# Appendix: Elastic anomaly at an electronic topological transition

## Model, conventions and result

Consider a model hexagonal wiring metal whose axial ratio $c/a$ changes under pressure. A logarithmic axial strain $\eta$ takes $a\to a\,e^{-\eta/2}$ and $c\to c\,e^{\eta}$. It leaves $a^2c$ unchanged and multiplies $c/a$ by $e^{3\eta/2}$. The free energy $F$ and the electron number $n$ refer to the volume that the crystal has at the transition. The isothermal elastic constants are energy derivatives at fixed $n$, temperature $T$ and volume:

$$C=\frac{\partial^2F}{\partial\eta^2},\qquad C_3=\frac{\partial^3F}{\partial\eta^3}.$$

The electrons are independent and occupy bands that depend smoothly on strain. Near one nondegenerate critical point, at energy $E_c(\eta)$,

$$\varepsilon=E_c+\frac{\hbar^2k_\perp^2}{2m_\perp}\pm\frac{\hbar^2k_3^2}{2m_3},\qquad z=\mu-E_c,\tag{1}$$

with positive masses. The upper sign describes a pocket that appears as $z$ rises through zero. The lower sign describes a neck that opens there. Define

$$A=\frac{m_\perp\sqrt{2m_3}}{\pi^2\hbar^3},\qquad D=\mu_0'-E_c'.$$

A prime on $\mu_0$ or $E_c$ is a strain derivative, and $\mu_0'$ is the slope of the host's Fermi level at fixed $n$. The host is the smooth remainder of the system, with density of states $N_0>0$ at the Fermi level, counting both spins. The premise $D\ne0$ means that strain moves the Fermi level relative to the critical point.

The result at leading order, for $T=0$, is

$$\delta C=-\delta N\,D^2,\qquad \delta N=\begin{cases}+A\sqrt{z}\;\Theta(z)&\text{pocket}\\-A\sqrt{-z}\;\Theta(-z)&\text{neck}\end{cases}\tag{2}$$

$$\delta C_3=-\tfrac12A\,|z|^{-1/2}D^3,\tag{3}$$

where (3) holds on the side on which $\delta N\neq0$. A pocket softens $C$ on the side where it exists. A neck gives a positive singular term on the side where it is closed.

## First derivation: the grand potential

**Singular part.** Cut the region near the critical point into slices of constant $k_3$. Each slice is a two-dimensional band with density of states $g_\perp=m_\perp/(\pi\hbar^2)$, filled to the height $u=z\mp\hbar^2k_3^2/2m_3$. Its grand potential at $T=0$ is

$$-\int_0^u(u-y)\,g_\perp\,dy=-\tfrac12g_\perp u^2\,\Theta(u).$$

For a pocket, integration over $|k_3|<\sqrt{2m_3z}/\hbar$ gives

$$\Omega_s=-\frac{g_\perp}{2}\int\frac{dk_3}{2\pi}\left(z-\frac{\hbar^2k_3^2}{2m_3}\right)^2=-A\int_0^z(z-y)\sqrt y\,dy,\qquad z>0.\tag{4}$$

For a neck, write $u^2\Theta(u)=u^2-u^2\Theta(-u)$. The first term integrates to a polynomial in $z$ and joins the host. The second is nonzero for $z<0$ and gives $\Omega_s=+A\int_0^{|z|}(|z|-y)\sqrt y\,dy$. In both cases $\delta N=-\partial^2\Omega_s/\partial\mu^2$ reproduces the expressions in (2).

**Fixed electron number.** Write $\Omega=\Omega_0(\mu,\eta)+\Omega_s(z)$, with $\Omega_0$ smooth and inclusive of the ionic energy. From $F=\Omega+\mu n$ and $n=-\Omega_\mu$ (subscripts $\mu,\eta$ denote derivatives) follow $F'=\Omega_\eta$ and

$$\left.\frac{d\mu}{d\eta}\right|_n=-\frac{\Omega_{\mu\eta}}{\Omega_{\mu\mu}},\qquad C=\Omega_{\eta\eta}-\frac{\Omega_{\mu\eta}^2}{\Omega_{\mu\mu}}.\tag{5}$$

The host has $\Omega_{0,\mu\mu}=-N_0$ and $\Omega_{0,\mu\eta}=N_0\mu_0'$. The singular part adds $-\delta N$ to $\Omega_{\mu\mu}$, $\delta N\,E_c'$ to $\Omega_{\mu\eta}$, and $-\delta N\,E_c'^2+\delta n\,E_c''$ to $\Omega_{\eta\eta}$, where $\delta n=-\partial\Omega_s/\partial\mu$. Insertion into (5) and completion of the square give

$$\delta C=-\frac{N_0\,\delta N}{N_0+\delta N}\,D^2+\delta n\,E_c''.\tag{6}$$

Here $\delta n$ is of order $|z|^{3/2}$. A smooth strain dependence of the masses adds terms of that order too. As $z\to0$, $\delta N\to0$ and (6) becomes (2). Equation (5) also gives

$$\left.\frac{dz}{d\eta}\right|_n=\frac{N_0D}{N_0+\delta N}\;\to\;D,\tag{7}$$

so $D$ is the total derivative of $z$ at fixed number, taken at the transition. Differentiation of (2) with (7) yields (3).

**Pressure.** Let the host's matrix of second strain derivatives, including the pressure terms, be positive definite. The singular second derivatives vanish at $z=0$, so by the implicit function theorem the equilibrium strains are continuously differentiable in $P$. Hence $z=\gamma(P-P_c)$ to first order. If $\gamma\neq0$, then $\delta C$ varies as $|P-P_c|^{1/2}$ and $\delta C_3$ as $|P-P_c|^{-1/2}$, each on one side.

**Temperature.** The grand potential of a level at height $y$ is $-k_BT\ln(1+e^{(\mu-y)/k_BT})$ per state. This is the zero-temperature form $-(\mu-y)\Theta(\mu-y)$ averaged over $\mu$ with the weight

$$w(x)=\frac{1}{4k_BT\cosh^2(x/2k_BT)}.$$

The same average therefore applies to $\Omega_s$ and to $\delta N$. For a pocket,

$$\delta N(z,T)=A\int_0^\infty\sqrt y\;w(y-z)\,dy=A\,\frac{\sqrt{\pi k_BT}}{2}\;\mathcal F_{-1/2}\!\left(\frac{z}{k_BT}\right),\tag{8}$$

where $\mathcal F_j(x)=\Gamma(j+1)^{-1}\int_0^\infty t^j\,dt/(e^{t-x}+1)$ and $z$ contains the chemical potential at temperature $T$. A neck has the opposite sign and the argument $-z/k_BT$. At $z=0$ the pocket gives

$$\delta C=-c_0A\sqrt{k_BT}\,D^2,\qquad c_0=\frac{\sqrt\pi}{2}(1-\sqrt2)\,\zeta(\tfrac12),$$

with $c_0$ = 0.536. The square-root singularity is thus rounded to order $T^{1/2}$. Differentiation of (8) replaces the divergence in (3) at $z=0$ by $-c_1AD^3/\sqrt{k_BT}$, with $c_1=\frac{\sqrt\pi}{2}(1-2\sqrt2)\,\zeta(-\frac12)$ = 0.337.

**Two dimensions.** For a two-dimensional channel take all densities per area, an in-plane strain $\eta$, and $\varepsilon=E_c+\hbar^2k_1^2/2m_1\pm\hbar^2k_2^2/2m_2$. Let $g=\sqrt{m_1m_2}/(\pi\hbar^2)$. A pocket has $\Omega_s=-\frac12gz^2\Theta(z)$, hence the step $\delta N=g\,\Theta(z)$.

For a saddle, a slice of constant $k_2$ has the grand potential $-\frac{4\sqrt{2m_1}}{3\pi\hbar}u^{3/2}$ for $u=z+q^2>0$, where $q=\hbar k_2/\sqrt{2m_2}$. Two derivatives and integration over $|q|<\sqrt W$, with $W$ a fixed cutoff, give

$$\delta N=\frac g\pi\int\frac{dq}{\sqrt{z+q^2}}\;\to\;\frac g\pi\left(\ln\frac{W}{|z|}+\ln4\right)\qquad(z\to0),\tag{9}$$

the integral running over $z+q^2>0$. Thus $\Omega_s=(g/2\pi)z^2\ln|z|$ up to smooth terms.

If a reservoir fixes $\mu$, the elastic constant is $\Omega_{\eta\eta}$ and its singular part is $-\delta N\,E_c'^2$: a step for the pocket and a term in $\ln|z|$ for the saddle, provided $E_c'\ne0$. At fixed number (6) applies. The pocket again gives a step, of height $-N_0g\,D^2/(N_0+g)$. For the saddle, $\delta N$ diverges and $\delta C$ tends to the finite value $-N_0D^2$, from which it differs by $N_0^2D^2/(N_0+\delta N)$. The logarithm then stands in a denominator.

## Second derivation: repopulation of the Fermi surface

**Stress and stiffness.** Label the states by wavevectors $k$ that move with the lattice, so that strain changes their energies and not their number. Let $\Phi(\eta)$ be the ionic energy and $\sum_k$ the sum over bands, spins and wavevectors. The free energy as a functional of the occupations is

$$F=\Phi+\sum_k\left\{f_k\varepsilon_k+k_BT\,[f_k\ln f_k+(1-f_k)\ln(1-f_k)]\right\}.$$

Its minimum at fixed $\sum_kf_k=n$ is the Fermi function. Because of this stationarity a change of the occupations at fixed $n$ does not contribute to the first derivative, and

$$F'=\Phi'+\sum_kf_k\lambda_k,\qquad\lambda_k=\frac{\partial\varepsilon_k}{\partial\eta}.$$

Differentiate again. With $w_k=-\partial f/\partial\varepsilon_k$, the occupations change by $-w_k(\lambda_k-\mu')$. Conservation of number requires $\sum_kw_k(\lambda_k-\mu')=0$, so $\mu'$ is the average of $\lambda_k$ over the thermally smeared Fermi surface. Therefore

$$C=\Phi''+\sum_kf_k\,\varepsilon_k''-\sum_kw_k(\lambda_k-\mu')^2.\tag{10}$$

Repopulation lowers $C$ by the density of states times the variance of $\lambda_k$.

**Change of the variance.** Let the host have the moments $M_j=\sum_kw_k\lambda_k^j$, so that $M_0=N_0$ and $M_1=N_0\mu_0'$. The critical region contributes a singular weight $\delta N$ at $\lambda=E_c'$. The last sum in (10) becomes

$$M_2+\delta N\,E_c'^2-\frac{(M_1+\delta N\,E_c')^2}{M_0+\delta N}=M_2-\frac{M_1^2}{M_0}+\frac{N_0\,\delta N}{N_0+\delta N}D^2.\tag{11}$$

This is the first term of (6), obtained without a grand potential. The quadratic variation of $\lambda_k$ with distance from the critical point, and the singular part of $\sum_kf_k\varepsilon_k''$, contribute at order $|z|^{3/2}$ in three dimensions.

**The weight.** Use scaled momenta $p_i=\hbar k_i/\sqrt{2m_i}$, for which the sum near the critical point is $(A/2\pi)\int d^3p$. Let $y=\varepsilon-E_c$.

- For a pocket, $y=p^2$ and $d^3p=2\pi\sqrt y\,dy$ after integration over angles. The density is $A\sqrt y$.
- For a neck, $y=p_\perp^2-p_3^2$ and $d^3p=\pi\,dy\,dp_3$. When $y<0$ the interval $|p_3|<\sqrt{-y}$ is missing, which changes the density by $-A\sqrt{-y}$.

At $T=0$, $w_k=\delta(\varepsilon_k-\mu)$ sets $y=z$ and gives (2). One further strain derivative gives (3), since $dz/d\eta=\mu'-E_c'\to D$. At $T>0$ the pocket weight is

$$\frac{A}{2\pi}\int d^3p\;w(p^2-z)=A\int_{-\infty}^\infty p^2\,w(p^2-z)\,dp,$$

which becomes (8) with $y=p^2$ on each half-line. At $z=0$ the scaling $p=s\sqrt{k_BT}$ extracts the factor $\sqrt{k_BT}$.

**Two dimensions.** The sum is now $(g/\pi)\int d^2p$. A pocket has $d^2p=\pi\,dy$ and the constant density $g$. For a saddle with $y>0$, set $p_1=\pm\sqrt y\cosh\theta$ and $p_2=\sqrt y\sinh\theta$. Each branch has $d^2p=\frac12dy\,d\theta$, and the cutoff $|p_2|<\sqrt W$ gives

$$\delta N=\frac g\pi\int_{-\theta_m}^{\theta_m}d\theta\;\to\;\frac g\pi\left(\ln\frac{W}{z}+\ln4\right),\qquad\theta_m=\operatorname{arsinh}\sqrt{W/z}.$$

For $y<0$ the roles of $\cosh$ and $\sinh$ are exchanged and the limit has $|z|$ in place of $z$. With $\mu$ held fixed, $\mu'=0$ in the change of the occupations and the singular term is $-\delta N\,E_c'^2$. With $n$ held fixed, (11) gives the finite limit found before.

## Numbers for the model metal

Take a pocket with assumed masses $m_\perp$ = 0.3 and $m_3$ = 0.6 electron masses, an assumed $D$ of 5 eV, an assumed host density $N_0$ of 10²² eV⁻¹ cm⁻³ and an assumed slope $\gamma$ of 10 meV/GPa. At 2 GPa above $P_c$, $z$ is 20.0 meV.

The pocket's softening at $T=0$, from (2), is compared with $\delta N(z,T)\,D^2$ from (8) at 100 K and 300 K, as a function of $z>0$ with the masses and $D$ held at these values. At $T=0$ it vanishes as $\sqrt z$, a straight line on the logarithmic axes. At finite temperature it levels off towards small $z$, at a value that rises with $T$, and approaches the zero-temperature line when $z$ is well above $k_BT$.

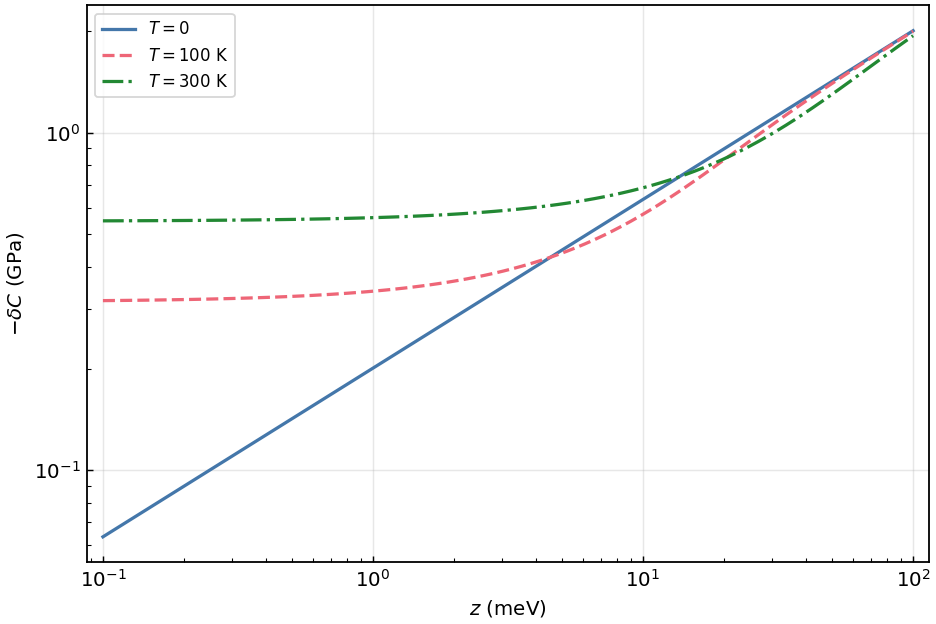

| Quantity | Value (GPa) |
|---|---|
| $\delta C$ from (2), $T=0$ | −0.897 |
| $\delta C$ from the first term of (6), $T=0$ | −0.877 |
| $\delta C_3$ from (3), $T=0$ | −112 |
| $-\delta N(z,T)\,D^2$ at the same $z$ and 100 K | −0.832 |
| $-\delta N(0,T)\,D^2$ at 100 K | −0.316 |

## What each route assumes

Both routes assume independent electrons in equilibrium, bands and ionic energy smooth in strain, a nondegenerate quadratic critical point, no level broadening by scattering, and $D\neq0$ for the results at fixed number. The pressure law further assumes $\gamma\ne0$ and a stable host.

The first route assumes that the grand potential splits into a smooth part and a function of $z$. Steps (5) to (7) use this split and the derivatives of $\Omega$, and do not require the host's individual levels.

The second route assumes that every state keeps its label under strain and has its own slope $\lambda_k$, and that the occupations minimise the free energy at each strain. It needs the host's levels through three moments, and it identifies the softening as the variance of $\lambda_k$ on the Fermi surface.